# Response of the Hartree approximation: a spherical model of EuO

## Problem

Model the ferromagnet EuO by classical $n$-component vectors $\phi_i$ on an fcc lattice with cubic constant $a$ and volume $v=a^3/4$ per site:

$$H=\frac J2\sum_{\langle ij\rangle}(\phi_i-\phi_j)^2+v\sum_i\left[\frac r2\phi_i^2+\frac u4(\phi_i^2)^2\right].$$

Nearest-neighbour coupling $J>0$, the component number $n$ = 3 and the rule $r=-(n+2)u/n$ are assumed, so all results are the model's. Use the compiled values $a$ = 5.144 Å (Söllinger 2010) and $T_C$ = 69.3 K (arXiv:1003.2039). The reference state is the Hartree solution for $u\to\infty$ at $T$ = 70 K, with $J$ fitted to $T_C$.

Predict by reasoning, then calculate, the effect of:

- (a) raising $J$ by 0.5 %;
- (b) raising the dimension $d$ from 3 to 7/2;
- (c) lowering $u$ to the assumed value $uv/J$ = 0.2;
- (d) lowering $n$ to 1, with $u$ as in (c).

## Reference state

Gaussian averaging of the quartic term gives $n+2$ contractions, so in the disordered state

$$\tau=r+(n+2)u\,kT\,I(\tau),\qquad I(\tau)=\int_{\rm BZ}\frac{d^dq}{(2\pi)^d}\frac1{\tau+\epsilon_q}.\tag{1}$$

Summing over the twelve neighbour vectors $\delta$ gives $\epsilon_q=(J/v)\sum_\delta(1-\cos q\cdot\delta)\simeq cq^2$ with $c=4J/a$. The susceptibility to a field $h$, coupled as $-vh\cdot\sum_i\phi_i$, is $\chi=1/\tau$. The correlation length is $\xi=\sqrt{c/\tau}$.

With Watson's fcc integral $W$ = 1.3447, $I(0)=W/12J$. Hence $\tau$ vanishes at

$$kT_0=\frac{12J}{nW},$$

and $T_0=T_C$ fixes $J$ = 2.01 meV.

Take $\xi\gg a$ and keep the leading term. For $2<d<4$,

$$I(0)-I(\tau)=\frac{K_d\,\tau^{(d-2)/2}}{c^{d/2}}\int_0^\infty\frac{x^{d-3}\,dx}{1+x^2},\tag{2}$$

where $K_d$ is the area of the unit sphere divided by $(2\pi)^d$. In $d=3$ this equals $\sqrt\tau/(4\pi c^{3/2})$, and (1) becomes

$$\tau+g\sqrt\tau=t,\qquad g=\frac{(n+2)u\,kT}{4\pi c^{3/2}},\tag{3}$$

with $t=r-r_c$ and $r_c=-(n+2)u\,kT\,I(0)$. Define $\theta=1-T_0/T$, $\ell=\sqrt c/g$ and $\xi_s=g\sqrt c/t$. Then

$$\frac{\ell}{\xi^2}+\frac1\xi=\frac1{\xi_s},\qquad \xi_s=\frac{\xi_0}{\theta},\qquad \xi_0=\frac{3a}{4\pi W}.\tag{4}$$

At finite $u$ we also require $\ell\gg a$. For $u\to\infty$, $\ell$ vanishes and (1) becomes the spherical constraint $\langle\phi^2\rangle=nkT\,I(\tau)=1$. The reference state has $\theta$ = 0.0100 and $\xi=\xi_s$ = 9.13 nm.

## (a) Stronger coupling

**Reasoning.** $T_0\propto J$ moves towards $T$. The relative fall of $\theta$ is $T_0/(T-T_0)$ = 99 times the relative rise of $J$, so $\xi$ and $\chi$ grow.

**Calculation.** $T_0$ rises by 0.346 K, giving $\theta'$ = 0.00505. Since $\xi_0$ is independent of $J$, $\xi$ grows by the factor $\theta/\theta'$ = 1.98. The susceptibility $\chi=\xi^2/c$ grows by $(\theta/\theta')^2J/J'$ = 3.90.

## (b) Higher dimension

**Reasoning.** The measure $q^{d-1}dq$ gives long waves less weight. A larger $\tau$ is needed to restore the constraint at a given small $\theta$, so $\chi$ diverges more weakly.

**Calculation.** The constraint reads $I(0)-I(\tau)=\theta I(0)$, so (2) gives $\tau\propto\theta^{2/(d-2)}$. The exchange energy density is

$$\frac n2kT\left[\frac1v-\tau I(\tau)\right]=\frac{nkT}{2v}-\frac\tau2,$$

so the singular specific heat is proportional to $d\tau/dT$. Writing $\chi\propto\theta^{-\gamma}$, $\xi\propto\theta^{-\nu}$ and $C_{\rm sing}\propto\theta^{-\alpha}$,

$$\gamma=\frac2{d-2},\qquad\nu=\frac1{d-2},\qquad\alpha=1-\gamma=\frac{d-4}{d-2}.$$

Thus $(\gamma,\nu,\alpha)$ changes from $(2,1,-1)$ to $(4/3,2/3,-1/3)$. Halving $\theta$ multiplies $\chi$ by 2.52 instead of 4.

## (c) Softer spins

**Reasoning.** Equation (1) now reads $nkT\,I(\tau)=1+n\tau/[(n+2)u]$. The added term vanishes with $\tau$, so $T_0$ is unchanged. Above $T_0$ it is positive, and $I$ decreases with $\tau$. Therefore $\tau$ falls, and $\xi$ and $\chi$ grow.

**Calculation.** Here $\ell$ = 8.61 nm, and (4) gives

$$\xi=\frac{\xi_s}2\left(1+\sqrt{1+4\ell/\xi_s}\right),$$

which is 14.5 nm. The susceptibility grows by the factor 2.53. As $\theta\to0$, $\xi/\xi_s\to1$: the disordered branch keeps the spherical exponents for every $n$ and every $u>0$.

## (d) One component

**Reasoning.** Since $T_0\propto1/n$, it triples to 207.9 K. A mean value $m=\langle\phi\rangle$ raises $\tau$ and so suppresses the fluctuations that oppose order. An ordered solution can then sustain itself above $T_0$.

**Calculation.** With $G=kT\,I(\tau)$, the Gaussian variational free-energy density is, up to a constant,

$$f=\frac r2m^2+\frac u4m^4+\frac12\int_0^\tau G\,d\tau'+\frac12(r+3u\,m^2-\tau)G+\frac{3u}4G^2.$$

Insert $G=G(0)-gs/3u$ with $s=\sqrt\tau$, put $M=um^2$ and drop constants:

$$uf=\frac{tM}2+\frac{M^2}4-\frac{gs(t+3M)}6+\frac{g^2s^2}{12}+\frac{gs^3}{18}.$$

Stationarity requires $s^2+gs=t+3M$ and $m(t+M-gs)=0$. For $m\ne0$ this gives $\tau=2u\,m^2$ and

$$\frac\tau2-g\sqrt\tau+t=0,\qquad s=g\pm\sqrt{g^2-2t},\qquad g=\frac{3u\,kT}{4\pi c^{3/2}}.$$

The upper root is the local minimum, and it survives to $t=g^2/2$. The ordered and disordered branches, each with its own $s$, have

$$uf_{\rm o}=-\frac{s^4}{16}+\frac{5gs^3}{36}-\frac{g^2s^2}{12},\qquad uf_{\rm d}=-\frac{gs^3}9-\frac{g^2s^2}{12}.$$

These cross at $t/g^2$ = 0.456. To convert to temperature, use the small root $\theta$ of $t/g^2=\ell_0\theta(1-\theta)/\xi_0$, where $\ell_0=\ell(T_0)$ = 4.83 nm. The crossing lies 1.82 K above $T_0$, and there $m$ jumps from 0.22 to zero. The ordered branch ends 2.00 K above $T_0$.

The mean value in the state of lowest free energy falls smoothly from 0.34 at $T_0$ to 0.22 at the crossing, and then drops to zero. The plot shows it against $T-T_0$ for $n=1$ and $uv/J$ = 0.2, together with $m=s/\sqrt{2u}$ for both roots $s$. Beyond the crossing the upper root is only metastable, and it ends where it meets the unstable lower root.

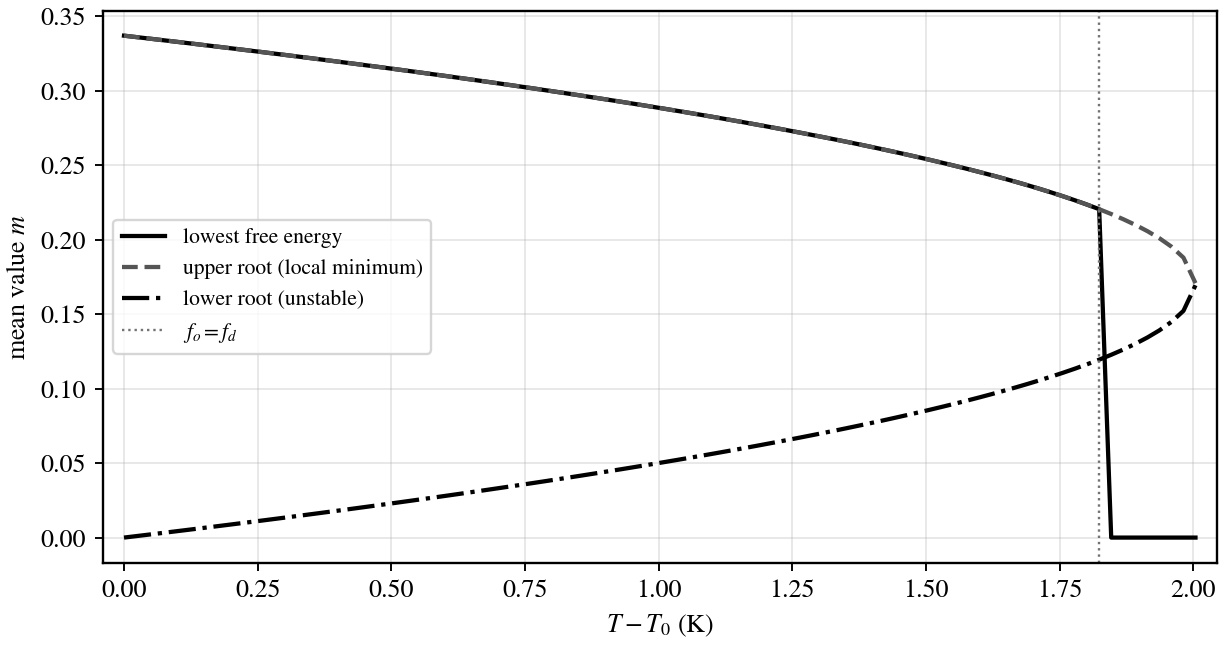

Just above the crossing, a small field makes the ordered minimum the lower one, so the Hartree magnetisation jumps at $h\ne0$. The Lee–Yang theorem holds for a one-component $\phi^4$ lattice model with ferromagnetic pair couplings and makes its free energy analytic at every real $h\ne0$. The first-order transition at $n=1$ is therefore an artefact of the Hartree approximation.